**The result under comment.** A circular plate of radius $R$ has a blocking outer edge and a central void of radius $a$ whose edge is free of stress. At late times its tension decays with the time constant

$$\tau\simeq\frac{R^2}{2\kappa_s}\left[\ln\frac Ra-\frac34\right],\qquad \frac aR\to0,$$

where $\kappa_s$ is the stress diffusivity. The comments below rebuild this from a model with a single amplitude and bound the difference from the full problem.

**Comment 1: what is being solved.** Let $\sigma$ be the hydrostatic stress, positive in tension. The void spans the plate thickness, no current flows, and the starting stress depends on $r$ alone. An atom's chemical potential contains $-\Omega\sigma$, with $\Omega$ the atomic volume, so atoms drift towards higher tension with flux $J=(D/k_BT)\,\nabla\sigma$, where $D$ is a constant atomic diffusivity. The surroundings are rigid: adding $\delta C$ atoms per volume changes the stress by $-B\Omega\,\delta C$, with $B$ the bulk modulus. Conservation of atoms then gives

$$\frac{\partial\sigma}{\partial t}=\frac{\kappa_s}{r}\frac{\partial}{\partial r}\left(r\frac{\partial\sigma}{\partial r}\right),\qquad \kappa_s=\frac{DB\Omega}{k_BT},$$

with $\sigma(a)=0$ and $\sigma'(R)=0$. The radius $a$ is held fixed; Comment 8 gives the condition for this.

**Comment 2: choosing the one shape.** Let every part of the plate relax at the same rate. The profile $g$ then obeys $\nabla^2g=-1$, $g(a)=0$, $g'(R)=0$. One integration gives $g'=(R^2-r^2)/(2r)$, and a second gives

$$g(r)=\frac{R^2}{2}\ln\frac ra-\frac{r^2-a^2}{4}.$$

The smallest model is $\sigma(r,t)=s(t)\,g(r)$, with one unknown, $s$.

**Comment 3: the equation for the amplitude.** Integrate the diffusion equation over the plate. The outer edge contributes nothing, and the void edge contributes $-\kappa_s\,a\,g'(a)\,s=-\kappa_s s\,(R^2-a^2)/2$. With $\langle\cdot\rangle$ for the area average, this reads

$$\langle g\rangle\,\dot s=-\kappa_s s,\qquad s(t)=s(0)\,e^{-t/\tau_m},\qquad \tau_m=\frac{\langle g\rangle}{\kappa_s}.$$

Write $x=a/R$, $L=\ln(R/a)$ and measure each time constant by its bracket $b=2\kappa_s\tau/R^2$. The average in closed form, for every $a<R$, is

$$b_m=\frac{L}{1-x^2}-\frac34+\frac{x^2}{4}.$$

As $x\to0$, $x^2L\to0$, so $b_m-L\to-\tfrac34$. The one-amplitude model thus reproduces the stated bracket in this limit.

**Comment 4: where the three quarters come from.** For $a\to0$ the scaled profile is $2g/R^2=L+\ln(r/R)-r^2/(2R^2)$. Over the disc, $\ln(r/R)$ averages to $-\tfrac12$ and $r^2/(2R^2)$ to $\tfrac14$. The first number records that the average point lies inside the rim; the second records that the flux towards larger $r$ shrinks as atoms are deposited on the way.

**Comment 5: what the model gives up.** The balance of Comment 3 holds for the whole plate, not point by point. Locally the two sides of the diffusion equation differ by the fraction $g/\langle g\rangle-1$, which averages to zero. Let $\epsilon$ be its root mean square. Rayleigh's principle for the slowest mode, with $g$ as trial function and $\langle g'^2\rangle=\langle g\rangle$, gives

$$b_1\ge\frac{2}{R^2}\frac{\langle g^2\rangle}{\langle g\rangle}=b_m(1+\epsilon^2)\ge b_m>L-\frac34 .$$

The shape error enters this bound squared, and the one-amplitude time is a lower bound on the true one.

**Comment 6: closing the gap from above.** Inverting $-\nabla^2$ with the two edge conditions gives an integral operator with kernel $\ln[\min(r,r')/a]$ and weight $r'dr'$. Its eigenvalues are $\kappa_s\tau_n$. The sum of their squares is the double integral of the squared kernel:

$$\sum_n(\kappa_s\tau_n)^2=\int_a^R r\,(R^2-r^2)\ln^2\frac ra\,dr .$$

In terms of brackets,

$$\sum_n b_n^2=\left(L-\frac34\right)^2+\frac5{16}-x^2+\frac{x^4}{8}.$$

The last two terms together are negative for $0<x<1$. Hence, for $L>\tfrac34$,

$$L-\frac34<b_1<\sqrt{\left(L-\frac34\right)^2+\frac5{16}}<L-\frac34+\frac{5}{32\,(L-3/4)} .$$

The two ends meet as $L\to\infty$, which proves the general statement, including its constant.

**Comment 7: what "late" means.** Subtracting $b_1^2>(L-\tfrac34)^2$ from the sum leaves less than $\tfrac5{16}$ for all other modes. Each of them therefore has $b_n<\sqrt5/4$, for every void with $L>\tfrac34$. The formula describes the decay once $t$ is long compared with $(\sqrt5/4)\,R^2/(2\kappa_s)$ and the faster modes have died out. A uniform starting tension does excite the slowest mode, because that mode has no zero between the edges.

**Comment 8: the void's remaining growth must be small.** Relaxing a remaining mean tension $\bar\sigma$ moves a fraction $\bar\sigma/B$ of the plate's volume out of the void edge. To first order in $\bar\sigma/B$ the final radius $a_f$ obeys

$$a_f^2=a^2+(R^2-a^2)\frac{\bar\sigma}{B}.$$

Holding $a$ fixed thus requires $\bar\sigma\ll Ba^2/(R^2-a^2)$. At earlier times the growth of the void belongs in the problem.

**Comment 9: numbers for a model copper plate.** Take $R=$ 10 µm, $a=$ 150 nm and a temperature of 423 K. For a cubic crystal $B=(C_{11}+2C_{12})/3$. The compiled room-temperature values $C_{11}=$ 168.3 GPa and $C_{12}=$ 121.2 GPa (listed by D. N. Blaschke) give $B=$ 136.9 GPa, which the model uses at the plate temperature. Assumed parameters are $D=$ 10⁻¹⁸ m²/s and $\Omega=$ 0.012 nm³. Then $\kappa_s=$ 2.81 × 10⁻¹⁶ m²/s and $L=$ 4.1997.

The full problem has modes $J_0(qr/R)Y_1(q)-Y_0(qr/R)J_1(q)$, which satisfy the outer condition. The void condition fixes $q$:

$$J_0(qx)Y_1(q)-Y_0(qx)J_1(q)=0,\qquad b=\frac{2}{q^2}.$$

The root $q=$ 0.75670 has $b>\sqrt5/4$, so by Comment 7 it belongs to the slowest mode.

| Description | Bracket $b$ | Time constant (s) |
|---|---|---|
| General statement, $L-\tfrac34$ | 3.4497 | 6.132 × 10⁵ |
| One amplitude, $b_m$ | 3.4507 | 6.134 × 10⁵ |
| Rayleigh bound, $b_m(1+\epsilon^2)$ | 3.4919 | 6.207 × 10⁵ |
| Full problem, $b_1$ | 3.4928 | 6.208 × 10⁵ |
| Upper bound, root of $\sum b_n^2$ | 3.4947 | 6.212 × 10⁵ |

The full time constant exceeds the general statement by 1.25 %, within the limit of 1.31 % set by Comment 6. The local mismatch is $\epsilon=$ 0.109. The faster modes have time constants below 9.94 × 10⁴ s.

The seconds rest on the assumed $D$ and $\Omega$ and belong to the model; the brackets depend on $R/a$ alone.

Comment 6 encloses the bracket $b_1$ of the full problem between $L-\tfrac34$ and an upper bound; the figure shows this against the void radius $a$, with $R=$ 10 µm held fixed and $L-\tfrac34$ subtracted from every bracket. The full problem runs just below the upper bound, and the gap between the two bounds narrows as the void shrinks. The one-amplitude bracket $b_m$ stays below the full one and falls onto the general statement for small voids.

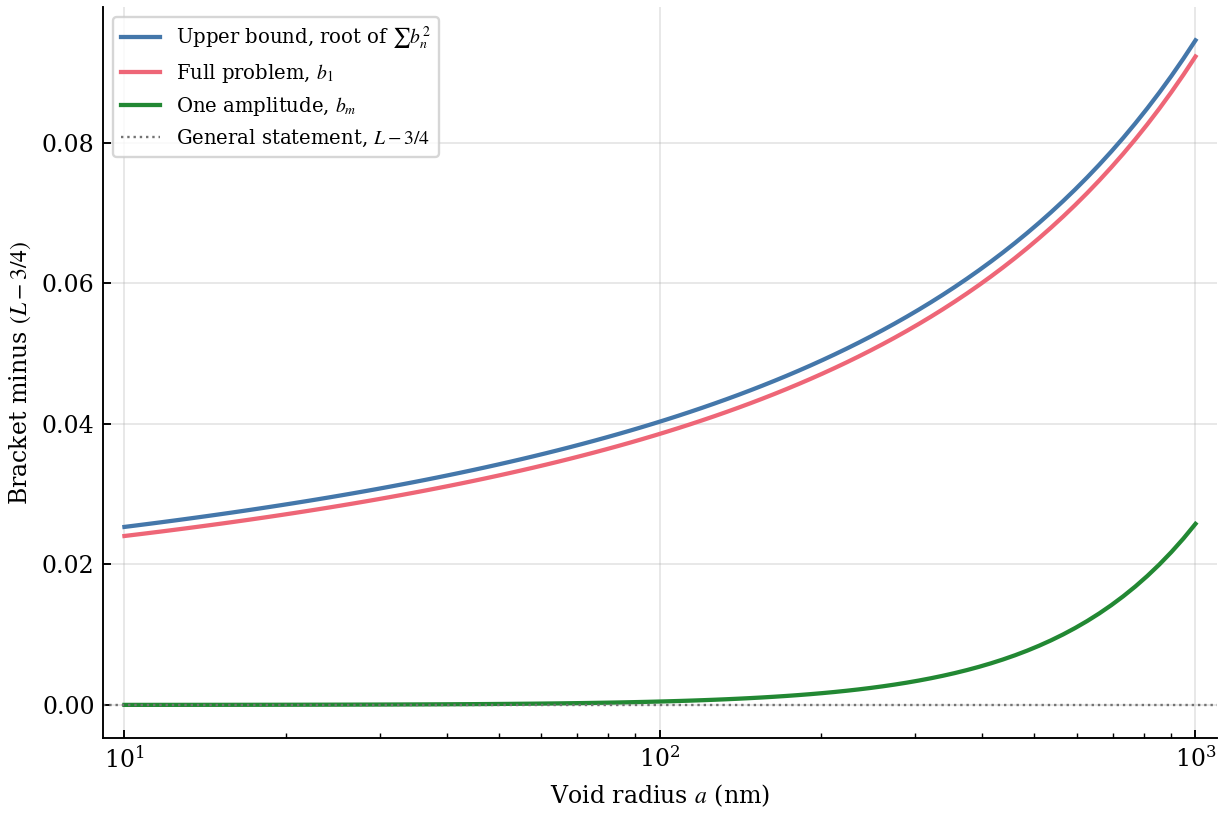

For Comment 8, the tension scale $Ba^2/(R^2-a^2)$ is 30.8 MPa. With an assumed remaining mean tension of 1 MPa the void still grows to 152.4 nm, which lowers the bracket $L-\tfrac34$ by 0.016.